\section*{Maximum charge from muons and protons in a thin cell}

\paragraph{Premises.}
A proton or muon of kinetic energy $E=mv^2/2$ enters a sensitive layer of thickness $t$ at normal incidence. It moves straight and slows continuously, without fluctuations. The stopping power $S=-dE/dx$ is the same positive, nonincreasing function of speed for both. Count the kinetic energy $\Delta E$ lost in the layer; exclude decay and capture products. One electron--hole pair costs energy $w$, and all pairs are collected: $Q=e\,\Delta E/w$, with $e$ the elementary charge. Write $\eta=m_\mu/m_{\mathrm p}<1$.

\paragraph{Greatest deposit.}
Let $\varepsilon(r)$ be the energy at residual range $r$, so $\varepsilon'(r)$ is the stopping power. A particle entering with $r\le t$ leaves $\varepsilon(r)$, which rises with $r$. For $r>t$,
\begin{equation}
\Delta E=\varepsilon(r)-\varepsilon(r-t),\qquad
\frac{d\,\Delta E}{dr}=\varepsilon'(r)-\varepsilon'(r-t)\le0,
\end{equation}
because it enters faster than it leaves. The maximum is therefore $\varepsilon(t)$, reached by stopping at the back face. Call the maxima $E_{\mathrm p},E_\mu$ and their charges $Q_{\mathrm p},Q_\mu$.

\paragraph{Two-level model.}
Take $S=S_1$ below a speed $v_1$ and $S=S_2\le S_1$ above it. Choose $m_{\mathrm p}v_1^2/2=S_1t$: the stopping proton crosses the whole layer at level $S_1$, and $E_{\mathrm p}=S_1t$.

A muon at $v_1$ has energy $\eta S_1t$, hence residual range $\eta t$. It crosses the preceding $(1-\eta)t$ at level $S_2$:
\begin{equation}
E_\mu=\eta tS_1+(1-\eta)tS_2,\qquad
\frac{Q_\mu}{Q_{\mathrm p}}=\eta+(1-\eta)\frac{S_2}{S_1}.
\label{eq:two}
\end{equation}
A single level, $S_2=S_1$, gives ratio 1. Two levels are the fewest that separate the maxima.

\paragraph{General statement.}
A muon of energy $E$ has the speed of a proton of energy $E/\eta$. With $S_{\mathrm p}(E)$ the proton stopping power, the ranges obey
\begin{equation}
R_\mu(E)=\int_0^E\frac{dE'}{S_{\mathrm p}(E'/\eta)}=\eta R_{\mathrm p}(E/\eta).
\end{equation}
Setting each range to $t$ gives $E_{\mathrm p}=\varepsilon_{\mathrm p}(t)$ and $E_\mu=\eta\,\varepsilon_{\mathrm p}(t/\eta)$. For $R_{\mathrm p}=\alpha E^p$ with $p>1$, the stopping power $E^{1-p}/(\alpha p)$ decreases with speed as required, and
\begin{equation}
E_{\mathrm p}=\left(\frac{t}{\alpha}\right)^{1/p},\qquad
\frac{Q_\mu}{Q_{\mathrm p}}=\frac{E_\mu}{E_{\mathrm p}}
=\left(\frac{m_\mu}{m_{\mathrm p}}\right)^{1-1/p}.
\label{eq:gen}
\end{equation}
The ratio is independent of $t$, $\alpha$ and $w$.

\paragraph{Comparison.}
The maxima involve two points of the proton curve, at ranges $t$ and $t/\eta$. Two levels reproduce both when chosen as the mean stopping powers over the intervals $(0,t)$ and $(t,t/\eta)$:
\begin{equation}
S_1=\frac{\varepsilon_{\mathrm p}(t)}{t},\qquad
S_2=\frac{\varepsilon_{\mathrm p}(t/\eta)-\varepsilon_{\mathrm p}(t)}{t/\eta-t}.
\label{eq:levels}
\end{equation}
For the power law, $S_2/S_1=(\eta^{1-1/p}-\eta)/(1-\eta)$. Inserting this in \eqref{eq:two} gives exactly \eqref{eq:gen}.

\paragraph{Numbers.}
Take a model germanium layer with $t=2$~$\mu$m and gap $E_g=0.66$~eV (compiled value, Wing 2021). Assume $w=4.5\,E_g$. Assume proton ranges $R_a=1.5$~$\mu$m at $E_a=0.2$~MeV and $R_b=35$~$\mu$m at $E_b=2$~MeV. The results are the model's, not measured properties of germanium. Fitting both points gives
\begin{equation}
p=\frac{\ln(R_b/R_a)}{\ln(E_b/E_a)}=1.368,\qquad \alpha=\frac{R_a}{E_a^{\,p}}.
\end{equation}
With $m_\mu=0.113429$~amu, $\eta=0.1126$. Equation~\eqref{eq:levels} gives $S_1=123$ and $S_2=61.6$~keV/$\mu$m.

\begin{center}
\begin{tabular}{lcc}
 & proton & muon\\
\hline
path at $S_1$ ($\mu$m) & 2 & 0.225\\
path at $S_2$ ($\mu$m) & 0 & 1.77\\
greatest deposit (keV) & 247 & 137\\
greatest charge (fC) & 13.3 & 7.40
\end{tabular}
\end{center}

The two-level ratio is 0.556; equation~\eqref{eq:gen} gives 0.556. Let a cell flip when $Q$ exceeds its critical charge. Under these premises, a cell with critical charge between 7.40 and 13.3~fC can be flipped by a proton but not by a muon.

The collected charge $Q$ is plotted against the entry energy $E$ for the power-law ranges, with $t=2$~$\mu$m, $p=1.368$ and $w=2.97$~eV. Both curves follow $Q=eE/w$ while the particle stops in the layer, peak when it stops at the back face, at 137~keV for the muon and 247~keV for the proton, and fall once it passes through. Only the proton reaches the band between $Q_\mu$ and $Q_{\mathrm p}$.

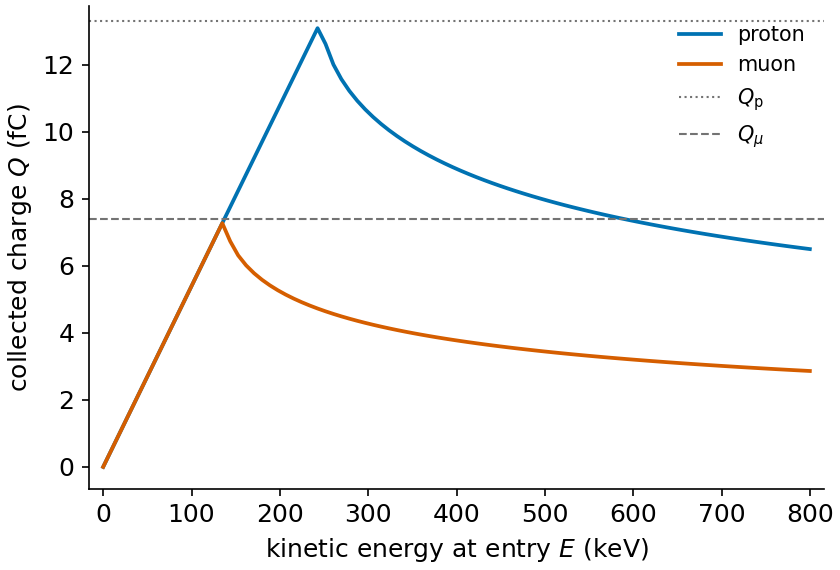

